# Minimum supply of a complementary two-dimensional subthreshold inverter

## Statement

An n-channel and a p-channel transistor are joined in series between ground and a supply $V>0$. The n source is grounded and the p source is at $V$. The gates share the input $V_{\rm in}$ and the drains share the output $V_{\rm out}$. The thermal voltage is $U=kT/q$, with $k$ the Boltzmann constant, $T$ the temperature and $q$ the elementary charge.

The transistors are *matched*: both obey the subthreshold law (4) below with the same prefactor, the same swing factor $b\ge 1$ and the same barrier-lowering coefficient $0\le d<1$. The letter $d$ denotes this coefficient throughout; derivatives are written with $\partial$ or a prime.

**Gain.** The gain $-\partial V_{\rm out}/\partial V_{\rm in}$ is greatest at the midpoint $V_{\rm in}=V_{\rm out}=V/2$, where it equals

$$A=\left[d+\frac{b}{\exp(qV/2kT)-1}\right]^{-1}. \tag{1}$$

**Minimum supply.** A gain above one requires

$$V>V_{\min}=\frac{2kT}{q}\,\ln\!\left(1+\frac{b}{1-d}\right). \tag{2}$$

**Logic levels.** Condition (2) is necessary and sufficient for a long chain of identical inverters to keep two distinct levels. These are $V_{H,L}=V/2\pm Uz_*$, where $z_*$ is the positive root of

$$\frac{\sinh[(1+r_1)z_*]}{\sinh(r_1z_*)}=\exp\frac{qV}{2kT},\qquad r_1=\frac{1-d}{b}. \tag{3}$$

## Premises and conventions

For the n device, $V_G$ and $V_D$ are the gate and drain voltages measured from the source. For the p device they are the negatives of those voltages. Thus

- n device: $V_G=V_{\rm in}$ and $V_D=V_{\rm out}$;
- p device: $V_G=V-V_{\rm in}$ and $V_D=V-V_{\rm out}$.

The currents $I_n$ and $I_p$ are counted positive from the supply toward ground. Three premises define the model.

1. **Transport.** Source and drain are reservoirs in equilibrium at $T$, with Fermi levels that differ by $qV_D$. Carriers cross the two-dimensional channel over a single barrier. Each one-way flux is a Boltzmann factor times a prefactor that is the same in both directions and independent of bias.
2. **Electrostatics.** The barrier for the carriers, measured from the source Fermi level, is $E_b=E_0-(q/b)(V_G+d\cdot V_D)$, with $E_0$, $b$ and $d$ constant. It satisfies $E_b\gg kT$ at all biases between the rails.
3. **Circuit.** The state is steady, the gates draw no current, and the output has no load current, so $I_n=I_p$.

The flux from the source is proportional to $e^{-E_b/kT}$. Carriers from the drain face a barrier higher by $qV_D$, so their flux is smaller by the factor $e^{-V_D/U}$. With $e^{-E_0/kT}$ absorbed into a prefactor $I_0$, the net current is

$$I=I_0\exp\!\left(\frac{V_G+d\cdot V_D}{bU}\right)\left(1-e^{-V_D/U}\right). \tag{4}$$

The subthreshold swing is therefore $bU\ln 10$ per decade. The coefficient $d$ is referred to the gate: it is the shift of threshold voltage per unit drain voltage, and the barrier itself falls by $qd/b$ per unit drain voltage.

At fixed input, $I_n-I_p$ rises continuously and strictly with $V_{\rm out}$, from a negative value at $V_{\rm out}=0$ to a positive value at $V_{\rm out}=V$. Each input thus has one output between the rails. The difference also rises with $V_{\rm in}$, so this transfer curve is strictly decreasing. It passes through the midpoint, where matched devices have equal biases and hence equal currents.

## Values for a model MoS₂/WSe₂ pair

Take an n channel of MoS₂ and a p channel of WSe₂ at $T$ = 77 K. The pair is assumed to be matched and to obey (4), with the assumed parameters $b$ = 1.5 and $d$ = 0.05. The following numbers belong to this model, not to the two materials.

The thermal voltage is 6.64 mV and the swing is 22.9 mV per decade. Equation (2) gives a minimum supply of **12.6 mV**. With the same $b$ and $d=0$ it would be 12.2 mV, so barrier lowering adds 0.41 mV.

Since $V_{\min}$ increases with both $b$ and $d$, its least value in the allowed range is $2U\ln 2$, reached at $b=1$, $d=0$. At this temperature that is 9.20 mV. At fixed $b$ and $d$ the minimum supply is proportional to $T$, and at 300 K it is 49.0 mV.

Equations (1) and (3) give the gains and levels at 77 K:

| Supply $V$ (mV) | Midpoint gain $A$ | $V_L$ (mV) | $V_H$ (mV) |
|---|---|---|---|
| 10 | 0.723 | none | none |
| 15 | 1.31 | 2.77 | 12.23 |
| 20 | 2.10 | 1.31 | 18.69 |
| 30 | 4.45 | 0.42 | 29.58 |
| 50 | 11.7 | 0.06 | 49.94 |

## First derivation: small-signal conductances

This route linearises the circuit about an operating point and finds the gain as a ratio of conductances.

**Conductances of one device.** For $V_D>0$ the logarithm of (4) is

$$\ln\frac{I}{I_0}=\frac{V_G+d\cdot V_D}{bU}+\ln\!\left(1-e^{-V_D/U}\right).$$

Define $\nu(y)=1/(e^y-1)$, which is the derivative of $\ln(1-e^{-y})$. The transconductance and the output conductance are then

$$g_m=\frac{\partial I}{\partial V_G}=\frac{I}{bU},\qquad g_o=\frac{\partial I}{\partial V_D}=\frac{I}{U}\left[\frac{d}{b}+\nu\!\left(\frac{V_D}{U}\right)\right]. \tag{5}$$

The first term of $g_o$ comes from barrier lowering. The second comes from the flux returning from the drain.

**Linearised node equation.** Small changes of input and output change the two currents by

$$\delta I_n=g_{m,n}\,\delta V_{\rm in}+g_{o,n}\,\delta V_{\rm out},$$

$$\delta I_p=-g_{m,p}\,\delta V_{\rm in}-g_{o,p}\,\delta V_{\rm out}.$$

The minus signs arise because the biases of the p device are measured down from the supply. Premise 3 requires $\delta I_n=\delta I_p$, so the local gain is

$$A_{\rm loc}=-\frac{\partial V_{\rm out}}{\partial V_{\rm in}}=\frac{g_{m,n}+g_{m,p}}{g_{o,n}+g_{o,p}}. \tag{6}$$

Both devices carry the same current, which cancels when (5) is inserted into (6):

$$\frac{1}{A_{\rm loc}}=d+\frac b2\left[\nu\!\left(\frac{V_{\rm out}}{U}\right)+\nu\!\left(\frac{V-V_{\rm out}}{U}\right)\right]. \tag{7}$$

At $V_{\rm out}=V/2$ the two terms in the bracket are equal, and $1/A=d+b\,\nu(V/2U)$. This is (1).

**The midpoint gain is the greatest.** For $y>0$,

$$\nu''(y)=\frac{e^y(e^y+1)}{(e^y-1)^3}>0,$$

so $\nu$ is strictly convex. The two arguments in (7) have the fixed mean $V/2U$. By convexity the bracket is at least $2\nu(V/2U)$, with equality when the arguments coincide. Hence $A_{\rm loc}\le A$ along the whole curve.

**Supply for a prescribed gain.** The function $\nu$ falls from infinity to zero, so $A$ rises strictly with $V$, from zero toward $1/d$ (without bound if $d=0$). For a target gain $A_0>0$ with $A_0d<1$, the condition $A>A_0$ reads

$$\frac{b}{e^{V/2U}-1}<\frac{1}{A_0}-d.$$

Both sides are positive, and solving for $V$ gives

$$V>2U\ln\!\left(1+\frac{bA_0}{1-A_0d}\right). \tag{8}$$

Setting $A_0=1$ gives (2). For $d\ge1$ equation (1) would give $A<1$ at every supply, which is the reason for the condition $d<1$. In the model pair the gain is bounded by $1/d$ = 20, and a gain of 10 is reached at 45.6 mV.

## Second derivation: finite signals and the existence of logic levels

This route keeps the signals finite. It asks at which supplies the current balance has a solution whose output offset is a prescribed multiple of the input offset.

**Centred form of the balance.** Introduce

$$x=\frac{V_{\rm in}-V/2}{U},\qquad z=\frac{V_{\rm out}-V/2}{U},\qquad \eta=\frac{V}{2U},\qquad s=\frac{x+d\cdot z}{b}.$$

The rails lie at $\pm\eta$. With $I_*=I_0e^{(1+d)\eta/b}$, equation (4) becomes

$$I_n=I_*e^{s}\left(1-e^{-\eta-z}\right),\qquad I_p=I_*e^{-s}\left(1-e^{-\eta+z}\right).$$

Collecting the two forward fluxes and the two return fluxes gives

$$I_n-I_p=2I_*\left[\sinh s-e^{-\eta}\sinh(s-z)\right]. \tag{9}$$

This expression changes sign under $(x,z)\to(-x,-z)$. The transfer curve is therefore odd, and it suffices to treat $z>0$, where $x<0$.

Define the chord gain $G=-z/x$ and the parameter

$$r=\frac{1/G-d}{b},$$

so that $s=-rz$ and $G=1/(d+br)$. For $z>0$ the bracket in $I_n$ exceeds the bracket in $I_p$. Equal currents then require $s<0$, that is, $r>0$. Setting (9) to zero gives

$$e^{\eta}=F(r,z),\qquad F(r,z)=\frac{\sinh[(1+r)z]}{\sinh(rz)}=\cosh z+\sinh z\,\coth(rz). \tag{10}$$

**Properties of $F$.** Four properties hold for $r>0$ and $z>0$.

(a) $F$ decreases strictly with $r$, because $\coth(rz)$ does.

(b) $F$ increases strictly with $z$. With $\varphi(t)=t\coth t$,

$$z\,\frac{\partial\ln F}{\partial z}=\varphi\big((1+r)z\big)-\varphi(rz).$$

This is positive, since $\varphi'(t)=(\sinh 2t-2t)/(2\sinh^2t)>0$ for $t>0$.

(c) $F\to 1+1/r$ as $z\to0$.

(d) $F>e^z$, because $\sinh[(1+r)z]=e^z\sinh(rz)+e^{-rz}\sinh z$.

At fixed $r$, therefore, $F$ takes every value above $1+1/r$ once. Equation (10) has a positive root $z$ when

$$e^\eta>1+\frac1r \tag{11}$$

and has none otherwise. By (d) the root satisfies $z<\eta$, so it lies between the rails.

**Minimum supply.** A stage that inverts a signal without changing its size has $G=1$, which means $r=r_1=(1-d)/b$. Equation (10) then becomes (3), and (11) becomes

$$e^{V/2U}>1+\frac{b}{1-d}.$$

This is (2), obtained without use of (1).

**Midpoint gain.** Every point of the curve with $z>0$ satisfies (11), so $r>1/(e^\eta-1)$ and

$$G<\left[d+\frac{b}{e^\eta-1}\right]^{-1}. \tag{12}$$

The last form of (10) can be rearranged to

$$\tanh(rz)=\frac{\sinh z}{e^\eta-\cosh z}.$$

As $z\to0$ the right side behaves as $z/(e^\eta-1)$, so $r\to1/(e^\eta-1)$ and $G$ tends to the bound in (12). The limit of the chord gain at the origin is by definition the midpoint gain. This proves (1).

**A chain of inverters.** Along the transfer curve $F$ keeps the value $e^\eta$. By (a) and (b), $r$ rises with $z$, so $G$ falls strictly as the signal grows. Each stage of a chain maps the magnitude of its input offset to $G$ times that magnitude, and this map is continuous and increasing.

For $V>V_{\min}$ the map has the fixed point $z_*$, with $G>1$ below it and $G<1$ above it. An increasing map cannot carry a value across a fixed point. Any nonzero magnitude therefore moves monotonically toward $z_*$ and converges to it. The outputs of successive stages approach $V_H$ and $V_L$ in alternation.

For $V\le V_{\min}$, inequality (12) gives $G<1$ for every nonzero signal. The magnitude falls from stage to stage and converges to zero, the sole fixed point. Condition (2) is thus both necessary and sufficient for two levels to persist.

**Opening of the levels.** The expansion $\ln(\sinh t/t)=t^2/6+O(t^4)$ gives

$$\ln F(r_1,z)=\ln\!\left(1+\frac1{r_1}\right)+\frac{1+2r_1}{6}\,z^2+O(z^4).$$

Equating this to $V/2U$ shows that, to leading order in $V-V_{\min}>0$,

$$V_H-V_L=2Uz_*\simeq2\sqrt{\frac{3U\,(V-V_{\min})}{1+2r_1}}. \tag{13}$$

A single level at $V/2$ splits into two at $V_{\min}$ = 12.6 mV when the levels of a long chain are plotted against the supply, here for the model pair with $b$ = 1.5 and $d$ = 0.05 at $T$ = 77 K. The square-root law (13), drawn for the upper branch, follows the opening and then falls below the full solution of (3). As the supply grows, $V_H$ approaches the upper rail and $V_L$ approaches ground.

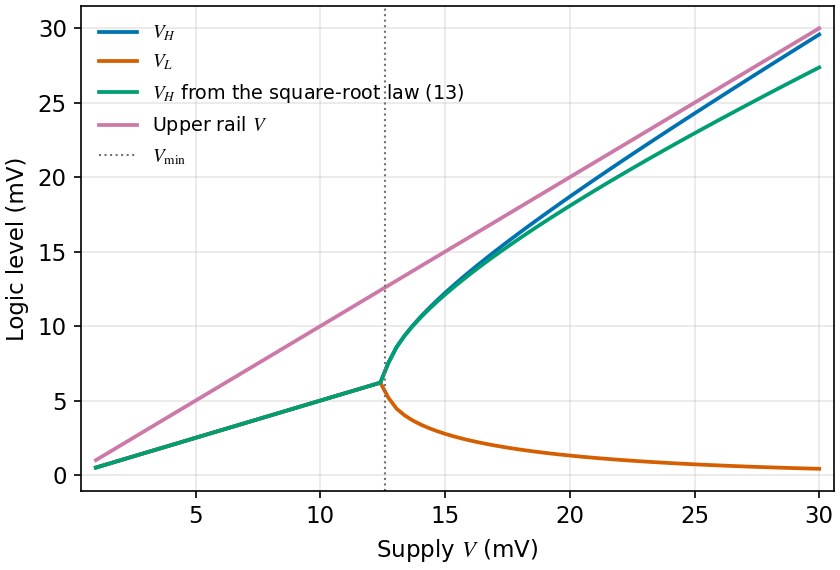

## What each route assumes

**Both routes** rest on premises 1 to 3. In both, the factor $1-e^{-V_D/U}$ contains $U$ without $b$, because it is fixed by the difference of the Fermi levels and not by the gate coupling. This places $b$ inside the logarithm of (2). The prefactor $I_0$ cancels in both, so $E_0$ does not enter (1) to (3) as long as premise 2 holds.

**The conductance route** assumes that the currents are differentiable and have the logarithmic derivatives given by (5). For (1) and (2) as statements about the midpoint, it needs (4) just in a neighbourhood of $V_G=V_D=V/2$. The proof that this gain is the greatest needs (4) along the whole curve.

This route does not need equal prefactors, since (7) uses just the equality of the two currents. With prefactors $I_{0,n}$ and $I_{0,p}$, the output $V/2$ occurs at

$$V_{\rm in}=\frac V2+\frac{bU}{2}\ln\frac{I_{0,p}}{I_{0,n}}.$$

The gain there is still (1), provided this input lies between the rails. The route also admits unequal coefficients $b_n,d_n$ and $b_p,d_p$. Inserting (5) into (6) at $V_{\rm out}=V/2$ gives (1) with

$$b=\frac{2b_nb_p}{b_n+b_p},\qquad d=\frac{d_nb_p+d_pb_n}{b_n+b_p}.$$

**The finite-signal route** assumes (4) over the whole range of the signal. It also assumes full matching, which makes (9) odd and lets the chord be drawn from the midpoint. Its chain argument further assumes identical stages that do not load one another, as premise 3 provides. From these stronger premises it yields the sufficiency of (2) for restoring signals, the levels (3) and their square-root opening (13).